Relativistic Coulomb phase shifts, step by step

Model and conventions

The wave of an electron that passes a nucleus can be split into partial waves of definite angular momentum. Each partial wave runs inward as a spherical wave and comes out again with a shifted phase. Eight problems lead from the Dirac equation to a closed formula for that phase shift and to its values for tungsten.

The nucleus is taken as a fixed point charge Ze without screening electrons. The electron obeys the one-particle Dirac equation in the electrostatic field of that charge. Units with ħ = c = 1 are used until numbers are put in. The potential energy is

V(r) = −a/r, with a = Zα,

where α is the fine-structure constant. We require 0 < a < √3/2. The electron has mass m, kinetic energy T > 0 and total energy E = m + T. Far from the nucleus its momentum is p = √(E² − m²) and its speed is v = p/E. The time dependence is exp(−iEt), and angles are in radians.

The orbital angular momentum L, with quantum number l, and the spin s couple to a total angular momentum j. One nonzero integer κ labels both l and j:

κ = −(l + 1) for j = l + 1/2,
κ = l for j = l − 1/2, with l ≥ 1.

Thus |κ| = j + 1/2. The spherical spinor Ω(κ) is the two-component angular function with these quantum numbers. It satisfies 2s·L Ω(κ) = −(κ + 1)Ω(κ), and its phase is fixed by (2s·r/r)Ω(κ) = −Ω(−κ), where r/r stands for the radial unit vector.

Write the upper two components of the Dirac wave as P(r)Ω(κ)/r and the lower two as iQ(r)Ω(−κ)/r. The label l refers to the upper components throughout. The Dirac equation in a central field then takes the radial form

dP/dr = −(κ/r)P + (E + m + a/r)Q,
dQ/dr = (κ/r)Q − (E − m + a/r)P.   (1)

Problem 1. The wave at the nucleus

Find the powers of r with which solutions of (1) start at r = 0. Select the solution that gives a finite probability near the nucleus.

Solution. Put P ≈ P₀r^ν and Q ≈ Q₀r^ν. The derivatives and the 1/r terms are of order r^(ν−1), while the terms with E ± m are one power of r higher. The lowest order gives

(ν + κ)P₀ − aQ₀ = 0,
aP₀ + (ν − κ)Q₀ = 0.

A nonzero solution requires the determinant ν² − κ² + a² to vanish. Hence ν = ±γ, with

γ = √(κ² − a²).   (2)

In this text γ denotes this exponent; the Lorentz factor is written E/m.

Since |κ| ≥ 1 and a < √3/2, we have γ > 1/2. The probability inside a small sphere is the integral of |P|² + |Q|² over r. For ν = −γ the integrand grows as r^(−2γ), and the integral diverges. The solution with ν = +γ remains. It is fixed up to a constant factor and is called the regular solution.

Problem 2. Outgoing and incoming amplitudes

Introduce two functions u and w by

P = √(E + m) (u + w),
Q = i√(E − m) (u − w).   (3)

Find their equations in the dimensionless radius x = pr, and identify the parameters that remain.

Solution. Insert (3) into (1). Divide the first equation by √(E + m) and the second by i√(E − m). The square roots combine as √(E + m)√(E − m) = p and √((E ∓ m)/(E ± m)) = (E ∓ m)/p. The charge therefore enters through two numbers,

η = aE/p = a/v,
ξ = am/p = ηm/E.   (4)

The first is the Sommerfeld parameter, counted positive here for attraction. With a prime for d/dx, the equations become

u′ + w′ = −(κ/x)(u + w) + i[1 + (η − ξ)/x](u − w),
u′ − w′ = (κ/x)(u − w) + i[1 + (η + ξ)/x](u + w).

Half their sum and half their difference are

u′ = i(1 + η/x)u − (κ − iξ)w/x,
w′ = −i(1 + η/x)w − (κ + iξ)u/x.   (5)

Without the 1/x terms, u would be exp(ix) and w would be exp(−ix). So u is the outgoing amplitude and w the incoming one, and the last term in each line converts one into the other.

From (4), η² − ξ² = a²(E² − m²)/p² = a². Together with (2) this gives an identity that is needed in Problems 4 and 6:

γ² + η² = κ² + ξ².   (6)

Problem 3. Defining the phase shift

Remove the terms i(1 + η/x) from (5) by a change of phase. Show that the regular solution has |u| = |w| at every radius, and use this to define a real phase shift.

Solution. The integral of 1 + η/x is x + η ln x plus a constant. We fix the constant by the convention

φ(x) = x + η ln 2x.   (7)

The logarithm grows without bound, so a wave in the 1/r potential keeps gaining phase relative to a free wave at any distance. The phase shift has to be measured against φ. Put

u = A(x) exp(iφ), w = B(x) exp(−iφ).

Equations (5) reduce to

A′ = −(κ − iξ) exp(−2iφ) B/x,
B′ = −(κ + iξ) exp(2iφ) A/x.

Let a star denote the complex conjugate. The products A*A′ and B*B′ are complex conjugates of each other, so their real parts are equal and |A|² − |B|² is constant. The regular solution vanishes at the origin, which makes the constant zero. Hence |u| = |w|: the outgoing wave is as strong as the incoming wave.

Problem 5 shows that A and B tend to limits A∞ and B∞ as x → ∞. Their ratio has modulus 1, so the equation

A∞/B∞ = −exp(2iσ − iπl)   (8)

defines a real number σ = σ(κ), up to a multiple of π. This is the Coulomb phase shift. Inserting (8) into (3) gives, at large r and with one common normalization factor omitted,

P → sin(pr + η ln 2pr − lπ/2 + σ),
Q → √((E − m)/(E + m)) cos(pr + η ln 2pr − lπ/2 + σ).   (9)

A free partial wave behaves as sin(pr − lπ/2), so the term −lπ/2 makes σ = 0 correspond to the absence of a charge.

Problem 4. The regular solution in closed form

Solve (5) with Kummer's function

M(λ, μ, z) = Σ (λ)ₙ zⁿ/[(μ)ₙ n!],

where the sum runs over n = 0, 1, 2, … and (λ)ₙ = λ(λ + 1)…(λ + n − 1), with (λ)₀ = 1. For μ > 1 this function is, up to a factor, the solution of Kummer's equation

z d²f/dz² + (μ − z) df/dz − λf = 0

that stays finite at z = 0.

Solution. Split off the power found in Problem 1 and one running wave:

u = x^γ exp(ix) f(z), w = x^γ exp(ix) g(z), z = −2ix.

Write D for the operator z d/dz, which equals x d/dx. Multiplying (5) by x and inserting these forms gives

(D + γ − iη)f = −(κ − iξ)g,
(D + γ + iη − z)g = −(κ + iξ)f.   (10)

Apply the operator of the second line to the first line. This eliminates g:

(D + γ + iη − z)(D + γ − iη)f = (κ² + ξ²)f.

Multiplied out, the left side is

z² d²f/dz² + (2γ + 1 − z)z df/dz − (γ − iη)zf + (γ² + η²)f.

By (6) its last term cancels the right side. After division by z, Kummer's equation remains, with λ = γ − iη and μ = 2γ + 1. The regular solution has f finite at the origin, so f is a multiple of M(γ − iη, 2γ + 1, z). We choose the multiple to be κ − iξ.

The function g follows from the first line of (10). Since D zⁿ = n zⁿ and (λ + n)(λ)ₙ = λ(λ + 1)ₙ, the series obeys

(D + λ)M(λ, μ, z) = λM(λ + 1, μ, z).

The regular solution is therefore

u = (κ − iξ) x^γ exp(ix) M(γ − iη, 2γ + 1, −2ix),
w = −(γ − iη) x^γ exp(ix) M(γ + 1 − iη, 2γ + 1, −2ix).   (11)

Problem 5. The phase shift

Find A∞, B∞ and σ(κ). Use the known expansion of Kummer's function for large |z| on the imaginary axis,

M(λ, μ, z) ≈ Γ(μ)[(−z)^(−λ)/Γ(μ − λ) + exp(z) z^(λ−μ)/Γ(λ)].

Here Γ is the gamma function, the powers take their principal values, and each of the two terms has relative corrections of order 1/|z|.

Solution. For z = −2ix the principal values follow from z = 2x exp(−iπ/2) and −z = 2x exp(iπ/2).

In u we have λ = γ − iη and μ − λ = γ + 1 + iη. The first term of the expansion falls as x^(−γ) and the second as x^(−γ−1). After multiplication by x^γ the first survives. It contains

(−z)^(−γ+iη) = (2x)^(−γ) exp(iη ln 2x) exp(−iπγ/2) exp(−πη/2).

In w we have λ = γ + 1 − iη and μ − λ = γ + iη. Now the second term survives. Its factor exp(z) turns exp(ix) into exp(−ix), and it contains

z^(−γ−iη) = (2x)^(−γ) exp(−iη ln 2x) exp(iπγ/2) exp(−πη/2).

Both terms reproduce the logarithmic phase of (7), so A and B do tend to constants. With the real abbreviation K = 2^(−γ) exp(−πη/2) Γ(2γ + 1), these are

A∞ = K(κ − iξ) exp(−iπγ/2)/Γ(γ + 1 + iη),
B∞ = −K exp(iπγ/2)/Γ(γ − iη).

The recurrence Γ(y + 1) = yΓ(y) has been used in B∞ to absorb the factor γ − iη. In the ratio, K drops out. Comparison with (8), with ξ = ηm/E, gives the relativistic Coulomb phase shift:

exp(2iσ(κ)) = (κ − iηm/E) [Γ(γ − iη)/Γ(γ + 1 + iη)] exp(iπ(l − γ)).   (12)

It holds for every κ and every T > 0, for a fixed, unscreened point charge with 0 < a < √3/2.

Problem 6. Checks and a working formula

(a) Verify that the right side of (12) has modulus 1.
(b) Find its limit as a → 0 at fixed η, for both values of j.
(c) Turn (12) into a real formula for σ(κ).

Solution. (a) Write Γ(γ + 1 + iη) = (γ + iη)Γ(γ + iη). The values Γ(γ − iη) and Γ(γ + iη) are complex conjugates, so their ratio has modulus 1. What remains is |κ − iξ|/|γ + iη|, which equals 1 by (6).

(b) At fixed η the speed v = a/η goes to zero with a, so this is the nonrelativistic limit. In it m/E = √(1 − v²) → 1, ξ → η and γ → |κ|.

For j = l − 1/2 we have κ = l and γ → l. The exponential in (12) tends to 1, and the recurrence gives (l − iη)Γ(l − iη) = Γ(l + 1 − iη).

For j = l + 1/2 we have κ = −(l + 1) and γ → l + 1. The exponential tends to −1 and the prefactor to −(l + 1 + iη). The two signs cancel, and the factor l + 1 + iη reduces Γ(l + 2 + iη) in the denominator to Γ(l + 1 + iη).

Both cases give the same limit,

exp(2iσ_NR(l)) = Γ(l + 1 − iη)/Γ(l + 1 + iη),

or

σ_NR(l) = −Im ln Γ(l + 1 + iη).   (13)

This is the Coulomb phase shift of the Schrödinger equation, and it does not depend on j. Here and below, ln Γ is the branch that is real at η = 0 and continuous in η.

(c) Put k = |κ|. For κ > 0 we have l = k, and the prefactor in (12) is k − iξ. For κ < 0 we have l = k − 1, and the prefactor is −(k + iξ); its minus sign cancels the factor exp(−iπ) that appears when l is replaced by k in the exponential. Adding the arguments of all factors and halving gives

σ(±k) = G(k) ∓ (1/2) arctan(ξ/k),
G(k) = (π/2)(k − γ) − Im ln Γ(γ + iη) − (1/2) arctan(η/γ).   (14)

This form fixes the free multiple of π so that σ → 0 when a → 0 at fixed energy.

The two waves κ = −k and κ = +k have the same j and the same γ. By (14) their phases differ by

σ(−k) − σ(k) = arctan(ξ/k).   (15)

Since ξ = am/p, this difference vanishes as p/m → ∞. In that limit the phase shift depends on j and no longer on which l goes with it.

Problem 7. Spin-orbit splitting and spin rotation

For l ≥ 1, define the splitting between the two waves of equal l, and their mean phase, by

Δ(l) = σ(−l − 1) − σ(l),
σ_av(l) = [σ(−l − 1) + σ(l)]/2.

(a) Expand Δ for large Λ = l + 1/2 at fixed a and E.
(b) For l ≫ 1, adopt the semiclassical picture as a further premise. The electron passes at the impact parameter b = Λ/p, and L is replaced by the vector Λn, with n the unit normal of the orbit. The momentum turns about n, toward the nucleus, by the stationary-phase angle θ = −2 dσ_av/dΛ. Find the angle through which the spin turns, where spin means the state of the two upper components.

Solution. (a) For large k, equation (2) gives γ = k − a²/(2k) + O(1/k³), where O marks the order of the remainder. Stirling's series gives

Im ln Γ(γ + iη) = η ln γ − η/(2γ) + O(1/γ²).

In G the term η/(2γ) cancels against the leading term of the arctangent, which leaves

G(k) = −η ln k + πa²/(4k) + O(1/k²).

The remainder is an asymptotic series in powers of 1/k, so it changes by O(1/k³) when k increases by 1. From (14),

Δ(l) = G(l + 1) − G(l) + (1/2)[arctan(ξ/(l + 1)) + arctan(ξ/l)].

Up to terms of order 1/Λ³, ln((l + 1)/l) equals 1/Λ, the difference 1/(l + 1) − 1/l equals −1/Λ², and the mean of the two arctangents equals ξ/Λ. Hence

Δ(l) = −(η − ξ)/Λ − πa²/(4Λ²) + O(1/Λ³).   (16)

Because η − ξ = aT/p is positive, Δ is negative at large l: the wave with j = l − 1/2 has the larger phase.

(b) The operator N = (2s·L + 1/2)/Λ has the eigenvalue +1 for j = l + 1/2 and −1 for j = l − 1/2. Apart from a factor common to both j, the collision multiplies each wave by exp(2iσ(κ)). At fixed l the two cases can therefore be written as the single operator

exp(2iσ_av) exp(iΔN).

With L replaced by Λn and Λ large, N becomes 2s·n. A rotation of the spin by an angle χ about n is the operator exp(−iχ s·n), so the collision turns the spin by χ = −2Δ.

The expansion of G also gives σ_av = −η ln Λ + O(1/Λ). To leading order in 1/Λ, then,

θ = 2η/Λ, χ = 2(η − ξ)/Λ, χ/θ = 1 − m/E = T/E.   (17)

The spin turns in the same sense as the momentum, by the fraction T/E of the deflection. This fraction is independent of Z. It tends to 0 for slow electrons and to 1 for E ≫ m.

Problem 8. Electrons of 1 MeV on tungsten

An electron with kinetic energy T = 1 MeV crosses a tungsten contact. Model one collision as scattering by a fixed, bare point nucleus with Z = 74.

(a) Find the parameters of the collision.
(b) Tabulate the phase shifts and compare them with (13) at the same η.
(c) Recover σ(−1) directly from the wave function (11).
(d) Find the deflection and the spin rotation for l = 50.

Solution. (a) With ħ and c restored, the rest energy is mc² = 0.5110 MeV. Then E = 1.511 MeV, pc = 1.422 MeV and v/c = 0.9411. The unit of length behind x is ħ/p = 0.1388 pm. The dimensionless parameters are

a = 0.5400, η = 0.5738, ξ = 0.1941.

The value of a is below √3/2, so (12) applies. For |κ| = 1 the exponent at the origin is γ = 0.8417, and for |κ| = 2 it is γ = 1.926.

(b) Take the s wave, κ = −1, as the worked case. The four contributions to (14) are

(π/2)(1 − γ) = 0.2487,
−Im ln Γ(γ + iη) = 0.4025,
−(1/2) arctan(η/γ) = -0.2992,
+(1/2) arctan ξ = 0.0958.

Their sum is σ(−1) = 0.4479 rad. The other waves follow in the same way. All entries below are in radians, and all belong to the bare point-nucleus model.

l    σ for j = l + 1/2    σ for j = l − 1/2    σ_NR(l)    Δ(l)
0    0.4479    none    0.2661    none
1    -0.2076    0.2562    -0.2549    -0.4639
2    -0.5100    -0.3044    -0.5343    -0.2056
3    -0.7075    -0.5746    -0.7233    -0.1329
5    -0.9709    -0.8930    -0.9800    -0.0780
10    -1.3455    -1.3070    -1.3498    -0.0384

The column σ_NR already uses the relativistic speed in η. The s-wave phase still lies 0.182 rad above it, and the phase for l = 1, j = 1/2 lies 0.511 rad above it. Putting the relativistic speed into the Schrödinger formula therefore does not reproduce (12).

The two waves with j = 1/2 differ by σ(−1) − σ(1) = 0.1917 rad, which equals arctan ξ as (15) requires. In every row with l ≥ 1 the wave with j = l − 1/2 has the larger phase. The two terms of (16) give Δ(1) ≈ -0.3550 rad and Δ(10) ≈ -0.0382 rad. The first is off by 23 percent, the second by less than 1 percent.

Is the phase shift governed by l or by j as the energy changes? The plot shows (14) for the three waves with l = 0 and l = 1 against T at fixed Z = 74, together with the Schrödinger phases (13) at the same η. At the lowest energies shown the two waves with l = 1 lie closer to each other than to the s wave, but with rising T the phase σ(1) moves away from σ(−2), and for T ≫ mc² it merges with σ(−1), which has the same j, as (15) requires.

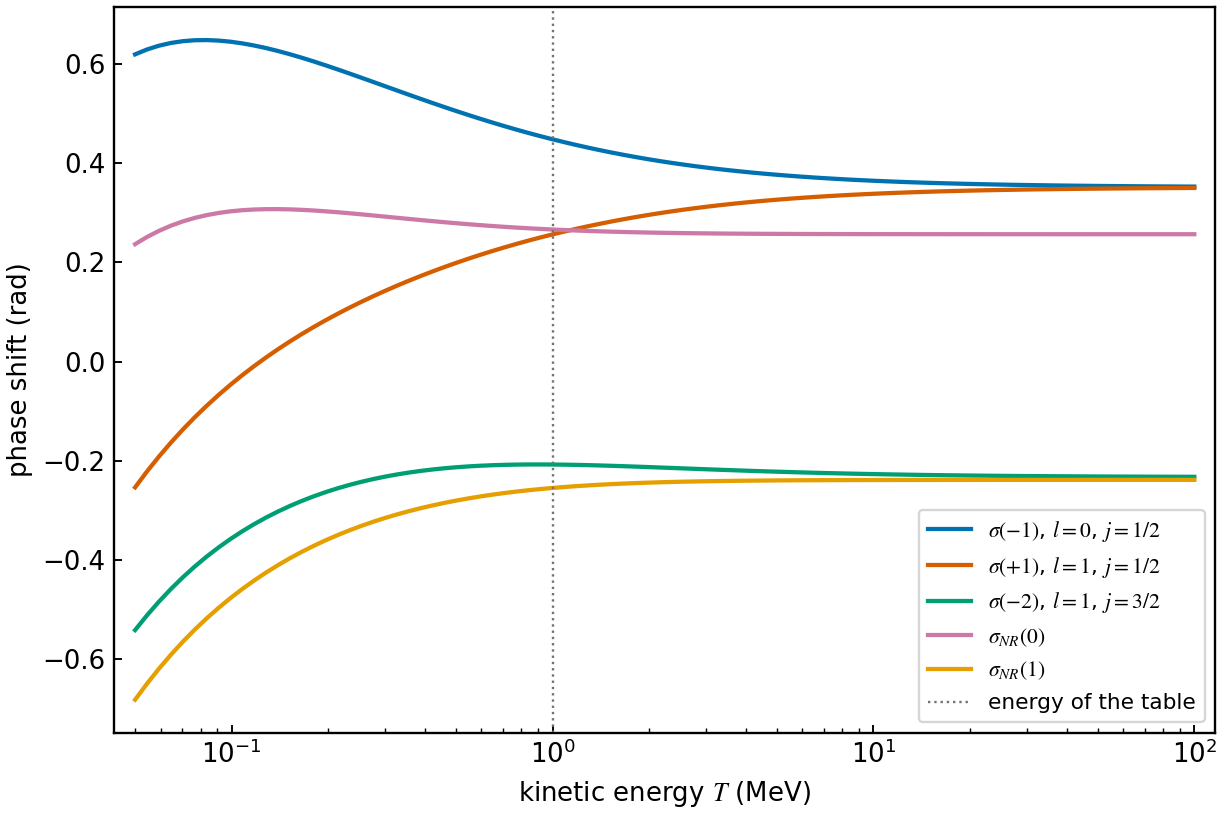

(c) Before the limit x → ∞ is taken, A/B equals (u/w) exp(−2iφ). For l = 0, equation (8) then suggests the running phase

σ_run(x) = (1/2) arg[−(u/w) exp(−2iφ)],

which tends to σ(−1) as x → ∞. Evaluating the Kummer functions in (11) for κ = −1 gives

x = 10: σ_run = 0.4708 rad,
x = 100: σ_run = 0.4488 rad,
x = 10000: σ_run = 0.4479 rad.

The last value agrees with the closed-form result 0.4479 rad to better than one part in a thousand.

(d) For l = 50 the impact parameter is b = Λħ/p = 7.01 pm. Equation (17) gives the deflection θ = 0.0227 rad. The phase shifts (14) give the spin rotation χ = −2Δ = 0.0152 rad. The ratio of these two values is close to the large-l limit T/E = 0.662. In this model, a 1 MeV electron that is deflected through a small angle by a tungsten nucleus has its spin turned through about two thirds of that angle.